Limits and scaling of curvature-driven trench reflow

**Premises and conventions**

A long trench of clear width w and depth H is filled by surface diffusion from a flat metal overburden. All areas and fluxes are per unit length of trench. The metal wets both side walls as a thin continuous layer, and w is the distance between the surfaces of the two layers. The bottom of the opening is a semicircular meniscus of radius r = w/2 that meets the walls tangentially. The surface energy γ is isotropic. Curvature κ is positive where the solid is convex, so κ = −2/w on the meniscus and κ = 0 on the overburden.

The chemical potential relative to the flat overburden is μ = γΩκ on thick metal, where Ω is the atomic volume. The mouth of the trench is held at μ = 0. Let D_s be the mass-transfer surface diffusivity, ν the areal density of surface sites and k the Boltzmann constant. For |μ| ≪ kT the volume flux along the surface is

q = −[B/(γΩ)] dμ/ds, with B = D_s γ Ω² ν/(kT).

B has the dimension length⁴/time and is taken equal on walls and meniscus.

**What dimensional analysis gives**

From t, H, w and B two independent dimensionless groups can be formed, so

Bt/w⁴ = F(H/w).

Scaling both lengths by a factor b therefore multiplies the time by b⁴. The form of F has to come from the transport problem. Its two limits are a deep trench, H ≫ w, and a shallow one, H ≪ w.

**Deep trench: the leading time**

Let L be the length of wall between the mouth and the meniscus. In the quasi-steady state q is constant along the wall, so μ falls linearly from 0 to −2γΩ/w. Each wall delivers q = 2B/(wL). Two walls feed a meniscus that rises at speed U = −dL/dt and fills area at the rate wU:

wU = 4B/(wL), hence L dL/dt = −4B/w².

Integration from L = H to L = 0 gives

t₀ = H²w²/(8B).

Thus F → (H/w)²/8. One factor H comes from the volume to be filled and the other from the length of the feeding path. One factor w comes from the volume and the other from the driving curvature. At intermediate times L = H√(1 − t/t₀), so filling the lower half of the depth takes 3/4 of the total time. If only one wall conducts, the supply is halved and the time doubles.

**Why the walls must be wetted**

Suppose curvature alone carried the potential along the wall. The surface displacement y would obey y″ = (2/w)(s/L), with s measured from the mouth. With both ends fixed, y = s(s² − L²)/(3wL), whose largest magnitude, at s = L/√3, is 0.128 L²/w. For L ≫ w this exceeds w/2, and the wall could not remain nearly flat.

A wetting energy removes the contradiction. Let a layer of thickness δ have the excess energy per area S exp(−δ/λ), with S > 0 and a decay length λ. Then

μ = Ω[γκ − (S/λ) exp(−δ/λ)].

With κ neglected on the wall, the linear potential requires

δ(s) = δ_b + λ ln(L/s), δ_b = λ ln[Sw/(2γλ)],

which needs Sw > 2γλ. The potential is now carried by small changes of thickness.

Two conditions follow. As L shrinks, δ at fixed s changes at the rate −λU/L, so each wall releases area at the rate λU. Compared with the supply wU/2 per wall, this is the fraction 2λ/w, and the quasi-steady state requires 2λ/w ≪ 1. The neglected curvature has magnitude λ/s². It equals the required (2/w)(s/L) at

s_c = (λwL/2)^(1/3).

The flat-layer solution therefore applies for s ≫ s_c, and the entry zone is short if λw ≪ L². The leading time contains neither S nor λ.

**Deep trench: correction for finite depth**

Two effects enter at relative order w/H. First, a semicircle whose lowest point touches the trench floor meets the walls at L = H − w/2. Second, atoms must also travel along the meniscus.

Let ψ be the inclination of the meniscus, zero at its lowest point and π/2 at the wall, and let K = −κ. For a meniscus rising without change of shape, the flux towards the lowest point at horizontal distance x = r sin ψ from the centre is Ux. To first order in U,

K(ψ) = K_c + (Ur²/B) cos ψ,

where K_c is the value at the wall. Since K dx = cos ψ dψ, geometry requires ∫K dx = 1 from x = 0 to r. Carrying out the integral gives

K_c = 1/r − (π/4)Ur²/B.

The wall supplies Ur = BK_c/L, so

U = 4B/[w²(L + πw/8)].

The meniscus acts as an additional path of length πw/8. Integrating from L = H − w/2 to 0 and keeping the first correction,

t = t₀[1 − (1 − π/4)w/H + …].

The shorter climb outweighs the additional path, and the time falls below t₀. The next term in the path length is of order w²/L. Its integral is cut off at L of order w and contributes at relative order (w/H)² ln(H/w).

**Shallow trench**

For H ≪ w take an isolated depression in thick metal, with edges sloping over a length much larger than H and much smaller than w. Slopes are small and wetting energy plays no part. The height h obeys ∂h/∂t = −B ∂⁴h/∂x⁴, and a Fourier component of wavenumber q_x decays as exp(−Bq_x⁴t). With τ = Bt/w⁴ and u = q_x w, the central depth d is

d/H = (2/π) ∫₀^∞ [sin(u/2)/u] exp(−τu⁴) du.

Expanding the sine for large τ gives

d/H = aτ^(−1/4) − bτ^(−3/4) + …,
a = Γ(5/4)/π, b = Γ(3/4)/(96π).

The time at which the depth has fallen to a fraction f of H follows by inversion:

τ_f = (a/f)⁴[1 − 4bf²/a³ + …].

It is independent of H: a shallow trench has t ∝ w⁴/B. For f = 1/2 the two terms give τ = 0.092.

The crossover must use the same criterion on both sides. Halving the depth takes 3H²w²/(32B) in the deep limit. Equating this to τw⁴/B gives

H*/w = √(32τ/3) = 0.99.

This is the intersection of the two extrapolated laws. Far below it the time depends on w and B but not on H; far above it the time grows as H².

**Narrow trench: strong driving**

The linear flux law requires the parameter

g = 2γΩ/(wkT)

to be small. To go beyond it, let the mobile atoms be dilute, with constant diffusivity and a density proportional to exp(μ/kT). Their density, rather than μ, is then linear along the wall. Its relative drop is 1 − exp(−g), which replaces g in the flux. For H ≫ w,

t_g = t₀ g/[1 − exp(−g)] = H²w/{4D_sΩν[1 − exp(−g)]}.

The limits are

g ≪ 1: t_g = t₀(1 + g/2 + …), proportional to H²w²/γ;
g ≫ 1: t_g = [H²w/(4D_sΩν)](1 + exp(−g) + …), proportional to H²w and independent of γ.

Strong driving cannot remove more than the whole density of mobile atoms at the meniscus, so the flux saturates. The limiting laws intersect at g = 1, where t_g is 1.58 times either of them. The same crossover can be read in three ways:

width: w* = 2γΩ/(kT);
surface energy: γ* = (w/2)kT/Ω;
temperature: T* = 2γΩ/(wk).

When both lengths shrink at fixed H/w, the time falls as the fourth power of size for w ≫ w* and as the third power for w ≪ w*, provided that the wetting-layer conditions still hold.

The fill time falls with increasing driving and then levels off, staying above both limiting laws and departing most from the nearer one where they cross, at g = 1. Plotted is the deep-trench time t_g in units of H²w/(4D_sΩν) against g, with H, w, T, D_s, Ω and ν held fixed, so that g varies through γ alone.

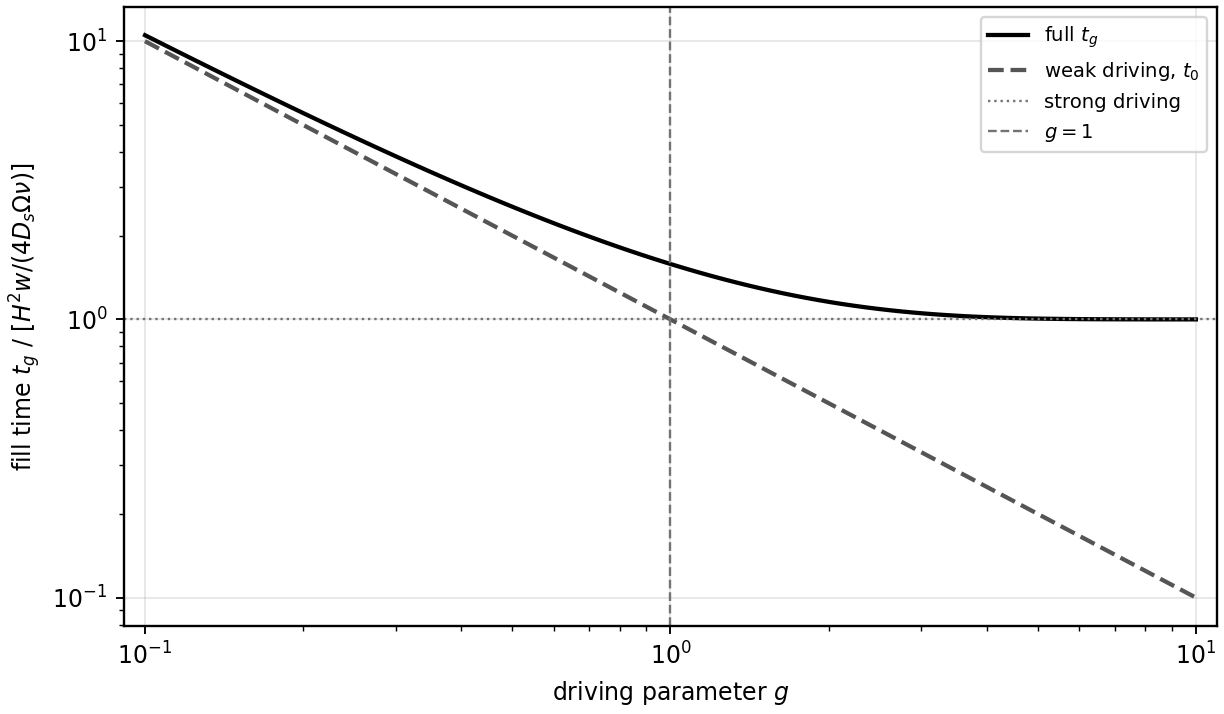

**Temperature**

Let D_s = D₀ exp(−E/kT), with γ, Ω, ν, D₀ and E constant. Then

d ln t_g/d ln T = −E/(kT) + g/[exp(g) − 1].

For g ≪ 1 the last term tends to 1, which reflects the factor 1/T in B. For g ≫ 1 it tends to 0, and the time follows 1/D_s alone. For E > kT heating shortens the fill in both regimes, because the last term does not exceed 1.

**Numbers for a cobalt trench geometry**

The setting is a cobalt fill with w = 15 nm and H = 60 nm at 450 °C. The material parameters are assumed values of a model metal: γ = 2 J/m², Ω = 0.011 nm³, ν = 20 nm⁻², D₀ = 0.001 cm²/s, E = 1 eV and λ = 0.3 nm. The resulting times belong to this model, not to cobalt as a measured material.

The model gives D_s = 1.07 × 10⁻¹⁰ cm²/s and B = 5200 nm⁴/s. The leading time is

t₀ = 19.5 s.

The control parameters at the start of the fill are:

aspect ratio: H/w = 4.0, above the crossover H*/w;
driving: g = 0.294, below the crossover g = 1;
layer storage: 2λ/w = 0.040;
entry zone: s_c = 5.1 nm, evaluated with L = H.

Without wetting energy, the wall displacement for L = H would be 30.8 nm, more than half the trench width.

The finite-depth term changes t₀ by −5.4 percent and the driving term g/2 by +15 percent. To first order in both parameters the corrections add, giving t = 21.3 s. The crossovers in the driving lie at w* = 4.41 nm for the stated temperature, and at γ* = 6.81 J/m² or T* = 212 K for the stated width.

At fixed depth and temperature, the deep-trench laws give:

w = 5 nm: g = 0.881, t₀ = 2.16 s, t_g = 3.25 s
w = 10 nm: g = 0.441, t₀ = 8.65 s, t_g = 10.7 s
w = 15 nm: g = 0.294, t₀ = 19.5 s, t_g = 22.5 s

Narrowing the trench shortens the fill, but less than the factor w² in t₀ suggests, because g rises as 1/w.

The temperature derivative at the stated point is a decrease of t_g by 2.1 percent per kelvin. For an anneal of duration t_a, inversion of t_g gives the greatest depth that can be filled:

H_max = √{4D_sΩν[1 − exp(−g)]t_a/w}.

With t_a = 60 s and w = 15 nm this is 98.1 nm. The reachable depth grows as the square root of the anneal time. At fixed time it varies as 1/w for g ≪ 1 and as 1/√w for g ≫ 1.